Dear colleague,

The attenuation length $\lambda/(1-Z)$ for nucleons in your concrete roof assumes that the interaction length $\lambda$ is the same at every energy. Letting $\lambda$ vary has two effects. One is absorbed by using $\lambda$ at the energy you observe. The other is a small bend in the attenuation curve, which I derive below.

**Where the assumption enters**

Let $E$ be the kinetic energy, $X$ the depth in mass per area, and $\phi(E,X)$ the differential flux of nucleons, with protons and neutrons treated alike. I take the cascade to run straight ahead, with no energy loss between collisions. A collision at energy $E'$ yields $f(x)=dn/dx$ nucleons per unit energy fraction $x=E/E'$, with $f$ independent of $E'$. Then

$$\frac{\partial\phi(E,X)}{\partial X}=-\frac{\phi(E,X)}{\lambda(E)}+\int_0^1\frac{\phi(E/x,X)}{\lambda(E/x)}\,f(x)\,\frac{dx}{x}.$$

The incident spectrum is $\phi(E,0)\propto E^{-p}$. If $\lambda$ is constant, it leaves the integral, and a flux $\propto E^{-p}$ turns the gain into $Z\phi/\lambda$ with

$$Z=\int_0^1 x^{p-1}f(x)\,dx .$$

For $Z<1$ the flux therefore keeps its slope and decays with length $\lambda/(1-Z)$. The assumption is used twice: parents at $E/x$ collide at the same rate as nucleons at $E$, and all energies are attenuated equally, so the slope survives.

**Dropping it**

Let the interaction length vary weakly with energy,

$$\lambda(E)=\lambda_0\left(\frac{E}{E_0}\right)^{-\delta},$$

so that a positive $\delta$ means more frequent collisions at higher energy. Measure depth in local interaction lengths, $w=X/\lambda(E)$, and write $\phi=\phi(E,0)\,F(w)$. Since $\lambda(E/x)=\lambda(E)\,x^{\delta}$, the cascade equation becomes

$$F'(w)=-F(w)+\int_0^1 x^{p-1-\delta}f(x)\,F\!\left(w\,x^{-\delta}\right)dx,\qquad F(0)=1 .$$

Now expand to first order in $\delta$ at fixed $w$, for a yield whose integrals with powers of $\ln x$ converge. Two factors change:

- The parents' collision rate gives $x^{-\delta}\simeq 1-\delta\ln x$. For positive $\delta$ this raises the gain, because $\ln x<0$.
- The parents' flux gives $F(wx^{-\delta})\simeq F(w)-\delta\,w\ln x\,F'(w)$. Inserting the leading-order relation $F'=-(1-Z)F$ turns this into $F(w)\,[1+\delta(1-Z)w\ln x]$. For positive $\delta$ this lowers the gain, because the parents have been attenuated more strongly.

With the positive moment

$$M=-\int_0^1 x^{p-1}\ln x\,f(x)\,dx=-\frac{dZ}{dp},$$

the two changes combine to

$$\frac{F'}{F}=-(1-Z)+\delta M\,[1-(1-Z)w].$$

Define $\Lambda(E)=\lambda(E)/(1-Z)$, $y=X/\Lambda(E)=(1-Z)w$ and $\kappa=M/(1-Z)$. Integration from the top of the roof gives

$$\boxed{\;\ln\frac{\phi(E,X)}{\phi(E,0)}=-y+\delta\kappa\left(y-\frac{y^2}{2}\right)\;}$$

to first order in $\delta$ at fixed $y$. For positive $\delta$ the added term raises the flux down to $y=2$, with its maximum at $y=1$, and lowers it below that depth. The local attenuation length at fixed energy is, to the same order,

$$\Lambda_{\rm loc}=\left(-\frac{\partial\ln\phi}{\partial X}\right)^{-1}=\Lambda(E)\,[1+\delta\kappa(1-y)].$$

The slope is no longer preserved either. Because $y\propto E^{\delta}$, the local spectral index becomes $p+\delta y$ to first order.

**Your roof**

Take a roof 2 m thick and nucleons of 1 GeV and 10 GeV. The rest is a model with assumed parameters:

- density 2.3 g/cm³
- $\lambda_0=$ 100 g/cm² at $E_0=1$ GeV
- spectral index $p=$ 2.7
- exponent $\delta=$ 0.05
- a flat yield $f(x)=1$, which means one outgoing nucleon per collision, carrying half the energy on average

The flat yield gives $Z=1/p$, $M=1/p^2$ and $\kappa=1/[p(p-1)]$, so $Z=$ 0.370 and $\kappa=$ 0.218. At 1 GeV the attenuation length is 159 g/cm², or 0.691 m of this concrete. The roof's areal depth is 460 g/cm².

The table separates the two effects at the underside. The first change comes from replacing $\lambda_0$ by $\lambda(E)$ in the simple exponential. The second comes from the term with $\kappa$.

| Energy (GeV) | $\lambda(E)$ (g/cm²) | $y$ | Change from using $\lambda(E)$ (%) | Further change from $\kappa$ term (%) |
|---|---|---|---|---|
| 1 | 100 | 2.90 | 0 | −1.40 |
| 10 | 89.1 | 3.25 | −29.8 | −2.19 |

At the higher energy the first change is more than ten times the second. In this model, then, the constant-length formula serves well at either energy if you give it the interaction length belonging to that energy. Carrying the 1 GeV value up to 10 GeV is the costly step.

The bend also shows in the local attenuation length at 1 GeV. It differs from $\Lambda$ by 1.09 % at the top of the roof and by −2.07 % at the underside. The sign changes at a depth of one $\Lambda$.

**A check without the expansion**

For the flat yield and integer $N=1/\delta$, here $N=$ 20, the equation for $F$ can be solved in closed form. Substituting $v=wx^{-\delta}$ gives

$$w\,(F'+F)=N\,w^{Np}\int_w^\infty v^{-Np}F(v)\,dv .$$

Set $F=e^{-w}P(w)$, divide by $w^{Np}$ and differentiate:

$$wP''+(1-Np-w)P'+NP=0 .$$

A polynomial $P=\sum_{n=0}^{N}c_n w^n$ with $c_0=1$ solves this equation if, for $0\le n<N$,

$$c_{n+1}=\frac{N-n}{(n+1)(Np-1-n)}\,c_n ,$$

so it stops at $n=N$. For $p>1$ none of the denominators used vanishes. The polynomial also satisfies the equation before differentiation, since both sides of that equation, once divided by $w^{Np}$, vanish as $w\to\infty$.

At 1 GeV under your roof, this solution differs from the constant-length result by −1.48 %, against −1.40 % from the first-order formula. The expansion thus captures the bend to within a tenth of its own size at this energy and depth.

The flux lies slightly above the constant-length result in the upper part of the roof and drops below it towards the underside, in both the closed-form solution and the first-order formula. The curves give the percentage change at 1 GeV against depth in the concrete, for the flat yield with $p=$ 2.7, $\delta=$ 0.05, $\lambda_0=$ 100 g/cm² and a density of 2.3 g/cm³. The vertical lines mark $y=1$ and $y=2$, where the first-order change peaks and vanishes.

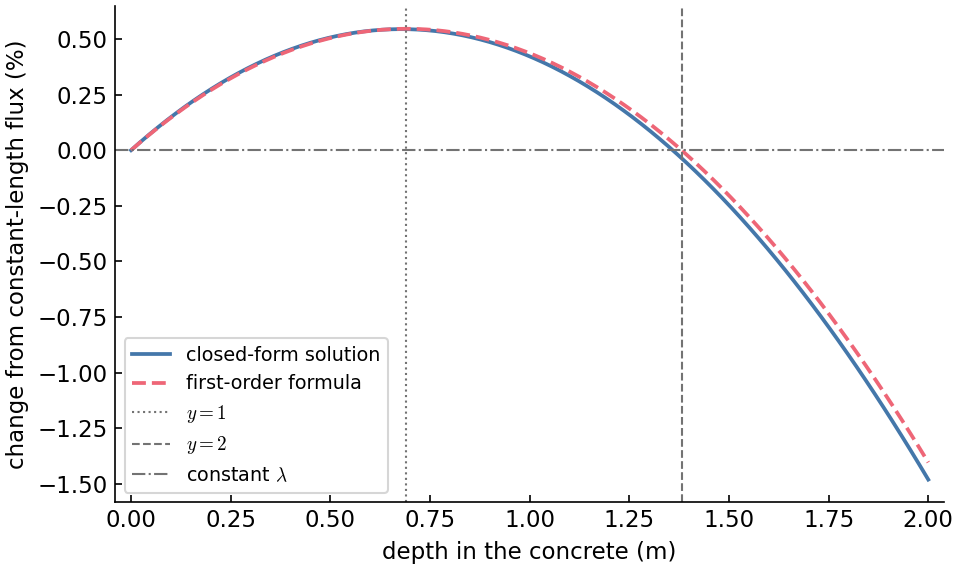

For your analysis, I would therefore compute $y$ with $\lambda(E)$ at each observed energy first, and then add $\delta\kappa(y-y^2/2)$ to the logarithm of the flux.